\section*{Ignition thickness of a reactive dust layer on a hot surface}

A powder layer on a heated exhaust pipe receives heat in two ways: from the pipe wall and from its own slow oxidation. Above a critical thickness, conduction to the cooler exposed face can no longer balance the reaction heat, and no steady temperature profile exists. This page derives that thickness. For a large temperature drop, measured on the scale that the activation energy sets, it is
\begin{equation}
L_0=(T_p-T_0)\sqrt{\frac{kE}{2Q_pRT_p^2}} .
\label{eq:result}
\end{equation}
The derivation also gives the next correction and shows on which side of the critical thickness $L_0$ lies.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The layer is a plane slab of thickness $L$. The coordinate $x$ runs from the pipe wall, $x=0$, to the exposed face, $x=L$.
\item The hot face is held at $T_p$ and the exposed face at $T_0<T_p$.
\item The thermal conductivity $k$ is constant, and heat moves by conduction.
\item The reaction releases heat per volume and time at the rate
\begin{equation}
Q(T)=Q_p\exp\!\left[\frac{E(T-T_p)}{RT_p^2}\right],
\label{eq:source}
\end{equation}
where $Q_p$ is the rate at $T_p$, $E$ the molar activation energy and $R$ the gas constant. Consumption of reactant is left out.
\item Ignition means that the steady heat equation has no solution. The critical thickness $L_c$ is the largest $L$ for which a solution exists.
\end{enumerate}

Equation \eqref{eq:source} is the Arrhenius law with its exponent expanded to first order about $T_p$. The section on the Arrhenius law below shows what this replacement does to the safe thickness.

\subsection*{Dimensionless problem}

The steady heat balance is $k\,T''(x)+Q(T)=0$. Define
\begin{equation}
y=\frac{x}{L},\qquad
\theta=\frac{E(T-T_p)}{RT_p^2},\qquad
H=\frac{E(T_p-T_0)}{RT_p^2},\qquad
\delta=\frac{Q_pEL^2}{kRT_p^2}.
\label{eq:defs}
\end{equation}
Here $\delta$ is the Frank-Kamenetskii number based on the full thickness $L$. A definition based on the half-thickness gives a value four times smaller. Substitution yields
\begin{equation}
\frac{d^2\theta}{dy^2}=-\delta e^{\theta},\qquad \theta(0)=0,\qquad \theta(1)=-H .
\label{eq:bvp}
\end{equation}
The thickness enters through $\delta$ alone, so the task is to find the largest $\delta$ for which \eqref{eq:bvp} has a solution at given $H>0$.

\subsection*{All steady profiles}

Consider, for any real $p$,
\begin{equation}
\theta(y)=2\ln\frac{\cosh p}{\cosh(\omega y-p)},\qquad
\omega=\sqrt{\frac{\delta}{2}}\,\cosh p .
\label{eq:profile}
\end{equation}
Differentiating twice gives
\begin{equation}
\theta'=-2\omega\tanh(\omega y-p),\qquad
\theta''=-\frac{2\omega^2}{\cosh^2(\omega y-p)}
=-\delta\,\frac{\cosh^2p}{\cosh^2(\omega y-p)}=-\delta e^{\theta},
\end{equation}
so the differential equation holds. At the hot face, $\theta(0)=0$ and
\begin{equation}
\theta'(0)=2\omega\tanh p=\sqrt{2\delta}\,\sinh p .
\end{equation}
As $p$ runs over the real numbers, this slope takes every real value once. The right-hand side of the differential equation is smooth in $\theta$, so a solution is fixed by its value and slope at $y=0$. Equation \eqref{eq:profile} therefore contains every solution that starts from $\theta(0)=0$.

The sign of $p$ has a direct meaning. For $p<0$ the temperature falls away from the wall, and the wall heats the layer. For $p>0$ it first rises, and the layer heats the wall. For $p=0$ no heat crosses the hot face.

The condition at the exposed face requires $\cosh(\omega-p)=e^{H/2}\cosh p$. Define
\begin{equation}
q(p)=\operatorname{arccosh}\!\left(e^{H/2}\cosh p\right)>0 .
\label{eq:q}
\end{equation}
Then $\omega-p=\pm q$. Since $H>0$, $q>|p|$, and the lower sign would make $\omega$ negative. Hence $\omega=p+q$, and
\begin{equation}
\sqrt{\frac{\delta}{2}}=F(p),\qquad F(p)=\frac{p+q(p)}{\cosh p}.
\label{eq:F}
\end{equation}
Each $p$ that satisfies this equation gives one steady profile. The critical value of $\delta$ follows from the maximum of $F$.

\subsection*{The critical condition}

From $\cosh q=e^{H/2}\cosh p$ one finds $dq/dp=\tanh p\,\coth q$. Therefore
\begin{equation}
\frac{dF}{dp}=\frac{1+\tanh p\,\coth q-(p+q)\tanh p}{\cosh p}.
\label{eq:dF}
\end{equation}

For $p\le 0$ the inequality $|p|<q$ gives $\tanh|p|\,\coth q<1$. The first two terms of the numerator then have a positive sum, and the third contribution is not negative. So $F$ increases on this side.

For $p>0$ the sign of $dF/dp$ is the sign of
\begin{equation}
\coth p+\coth q-(p+q).
\end{equation}
Here $q$ grows with $p$, so this expression decreases strictly. It tends to $+\infty$ as $p\to0^+$ and to $-\infty$ as $p\to\infty$. It thus has one zero $p_*$, with $q_*=q(p_*)$:
\begin{equation}
p_*+q_*=\coth p_*+\coth q_* .
\label{eq:crit}
\end{equation}
This is the single maximum of $F$. The critical number and thickness are
\begin{equation}
\delta_c=2F_*^2,\qquad F_*=\frac{p_*+q_*}{\cosh p_*},\qquad
L_c=F_*\sqrt{\frac{2kRT_p^2}{Q_pE}} .
\label{eq:Lc}
\end{equation}

Every smaller positive $\delta$ also has a steady state. To see this, let $p\to-\infty$. Because $\operatorname{arccosh}s\le\ln(2s)$ and $\cosh p\le e^{|p|}$, the sum $p+q$ stays below $\ln 2+H/2$, while $\cosh p$ grows without bound. Thus $F\to0$. By continuity $F$ takes every value between zero and $F_*$, and $L_c$ separates the thicknesses with a steady state from those without one.

\subsection*{Large temperature drop}

The limit $H\to\infty$ can be taken with bounds on both sides of $F_*$.

\paragraph{Lower bound.} The maximum exceeds the value at $p=0$. For $s>1$, $\operatorname{arccosh}s=\ln(s+\sqrt{s^2-1})>\ln s$, so
\begin{equation}
F_*>F(0)=\operatorname{arccosh}(e^{H/2})>\frac{H}{2}.
\label{eq:lower}
\end{equation}

\paragraph{Upper bound.} Let $B=H/2+\ln2$ and take $H$ large enough that $B>1$. The inequality $\operatorname{arccosh}s\le\ln(2s)$ gives $q\le B+\ln\cosh p$. For $p>0$,
\begin{equation}
F-B\le\frac{p+\ln\cosh p-B(\cosh p-1)}{\cosh p}
\le\frac{p-(B-1)(\cosh p-1)}{\cosh p},
\end{equation}
where the second step uses $\ln s\le s-1$. Since $\cosh p-1\ge p^2/2$, the last numerator is at most $p-(B-1)p^2/2$. The maximum of this parabola is $1/[2(B-1)]$. Division by $\cosh p\ge1$ cannot raise this positive bound, so
\begin{equation}
F_*\le B+\frac{1}{2(B-1)} .
\label{eq:upper}
\end{equation}

Dividing \eqref{eq:lower} and \eqref{eq:upper} by $H/2$ shows that $2F_*/H\to1$. Hence
\begin{equation}
\boxed{\;\delta_c\sim\frac{H^2}{2},\qquad
L_c\sim L_0=(T_p-T_0)\sqrt{\frac{kE}{2Q_pRT_p^2}}\;}\qquad(H\to\infty).
\label{eq:final}
\end{equation}
The thickness follows by inserting $\delta=H^2/2$ into \eqref{eq:defs} and solving for $L$. The symbol $\sim$ means that the ratio of the two sides tends to one.

The bounds also supply the next term. The identity
\begin{equation}
F(0)=B+\ln\frac{1+\sqrt{1-e^{-H}}}{2}
\end{equation}
shows that the lower bound $F(0)$ approaches $B$ as $H\to\infty$. The upper bound approaches $B$ as well. Consequently $F_*-B\to0$, and
\begin{equation}
L_c=L_0\left[1+\frac{2\ln2}{H}+o\!\left(\frac1H\right)\right].
\label{eq:twoterm}
\end{equation}
By \eqref{eq:lower}, $L_0<L_c$ for every $H>0$. Within the premises, the simple formula errs on the safe side.

\subsection*{The same result as a heat-flux balance}

Multiply the steady heat equation by $kT'$ and integrate across the layer. With $j=-kT'$ this gives
\begin{equation}
j(L)^2-j(0)^2=2k\int_{T_0}^{T_p}Q(T)\,dT
=\frac{2kQ_pRT_p^2}{E}\left(1-e^{-H}\right).
\label{eq:flux}
\end{equation}
From \eqref{eq:profile}, the magnitudes of the fluxes at the critical point have the ratio
\begin{equation}
\frac{|j(0)|}{j(L)}=\frac{\tanh p_*}{\tanh q_*}.
\end{equation}
As $H\to\infty$, $q_*>H/2$ grows without bound and $\coth q_*\to1$. Equation \eqref{eq:crit} then forces $\coth p_*\to\infty$, so $p_*\to0$. The flux at the wall vanishes relative to the flux at the exposed face.

In the same limit, the dimensionless slope at the exposed face has magnitude $2(p_*+q_*)\tanh q_*\sim H$, which is the mean slope across the slab. Thus $j(L)\sim k(T_p-T_0)/L_c$. Put this flux into \eqref{eq:flux}, drop $j(0)^2$ and $e^{-H}$ in the limit, and solve for the thickness. The result is \eqref{eq:final}. At the leading-order threshold, the reaction heat replaces the heat that the wall would otherwise supply.

\subsection*{What the Arrhenius law changes}

Let the actual source be $Q_p\exp[(E/R)(1/T_p-1/T)]$. With $\varepsilon=RT_p/E$ we have $T=T_p(1+\varepsilon\theta)$, and the exponent becomes
\begin{equation}
\frac{E}{R}\left(\frac1{T_p}-\frac1T\right)=\frac{\theta}{1+\varepsilon\theta}
=\theta-\frac{\varepsilon\theta^2}{1+\varepsilon\theta}\le\theta
\qquad(T>0).
\label{eq:arr}
\end{equation}
At every temperature, the source \eqref{eq:source} is at least as strong as the Arrhenius source with the same $Q_p$ and $E$.

Now take $L\le L_0$. Then $\sqrt{\delta/2}\le H/2<F(0)$, and since $F$ increases from zero to $F(0)$ on the negative side, \eqref{eq:F} has a solution with $p<0$. Its profile falls from $T_p$ to $T_0$ without an interior maximum. Because $\theta''<0$, it also lies above the straight line between the two face temperatures.

Suppose that the layer starts at the uniform temperature $T_0$, has a constant positive heat capacity per volume, and is then held at the two face temperatures. The initial temperature lies nowhere above the steady profile just found. By \eqref{eq:arr}, that profile is an upper solution of the time-dependent Arrhenius problem. The comparison principle for the heat equation with a smooth source then keeps the layer at or below this profile at all later times. For $L\le L_0$, the Arrhenius layer therefore never becomes hotter than the pipe wall.

\subsection*{Illustration: powder on a heated exhaust pipe}

Consider a model layer of partly oxidised silicon hydride powder on a pipe wall at $T_p=420$ K. Gas flow holds the exposed face at $T_0=300$ K. The model powder has these assumed parameters:
\begin{itemize}
\item activation energy $E=120$ kJ/mol;
\item conductivity of the powder bed $k=0.1$ W/(m K);
\item heating rate of unoxidised powder at $T_p$, $Q_f=2$ W/cm$^3$;
\item oxidised fraction $\phi=0.4$, taken to release no heat and to leave $k$ and $E$ unchanged.
\end{itemize}
The heating rate of the layer at $T_p$ is then
\begin{equation}
Q_p=(1-\phi)Q_f=1.20\ \mathrm{W/cm^3}.
\end{equation}

The temperature scale of the reaction is $RT_p^2/E=12.2$ K, which gives $H=9.82$. Equation \eqref{eq:final} yields
\begin{equation}
\delta_c\approx\frac{H^2}{2}=48.2,\qquad L_0=7.01\ \mathrm{mm}.
\end{equation}

For the full critical condition, the root of \eqref{eq:crit} is $p_*=0.210$, with $q_*=5.62$. Equation \eqref{eq:Lc} then gives
\begin{equation}
\delta_c=65.2,\qquad L_c=8.15\ \mathrm{mm}.
\end{equation}
The two-term formula \eqref{eq:twoterm}, without its remainder, gives 8.00 mm. The ratio $L_c/L_0$ is 1.16, so the simple formula leaves a margin at this $H$.

The plot below shows the critical thickness and its two approximations against the exposed-face temperature $T_0$, with $T_p=420$ K, $Q_p=1.20$ W/cm$^3$, $E=120$ kJ/mol and $k=0.1$ W/(m K) held fixed. Both approximations stay below $L_c$ over the plotted range. As the exposed face gets colder, the two-term formula closes in on $L_c$, while $L_0$ runs parallel to the two-term line at a smaller thickness.

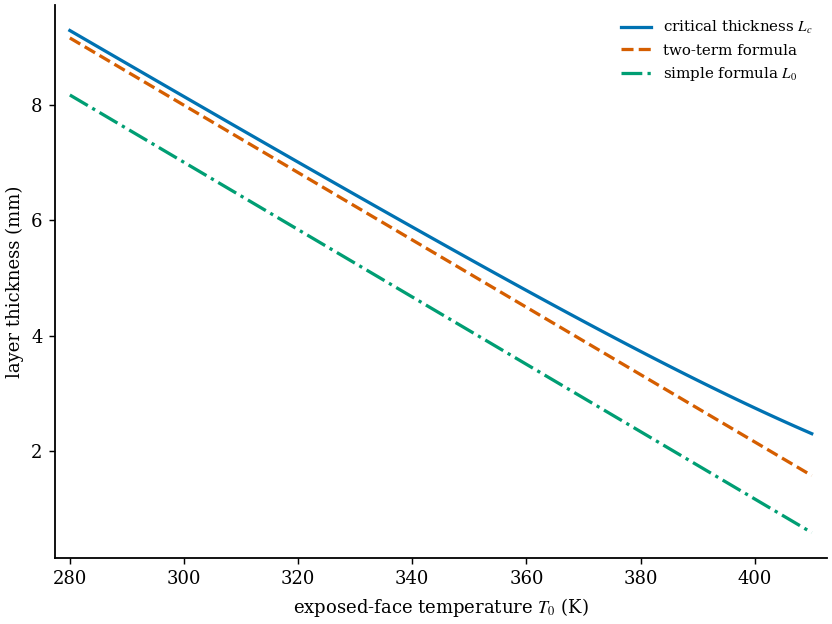

At the critical thickness, the hottest point lies 0.293 mm from the wall and is 0.535 K above $T_p$. The layer sends 1750 W/m$^2$ out through its exposed face and 362 W/m$^2$ back into the pipe.

The oxidised fraction enters through $Q_p$, so $L_0\propto(1-\phi)^{-1/2}$. Setting $\phi=0$ lowers $L_0$ to 5.43 mm. A cleaning limit for this model that takes no credit for prior oxidation uses this smaller thickness.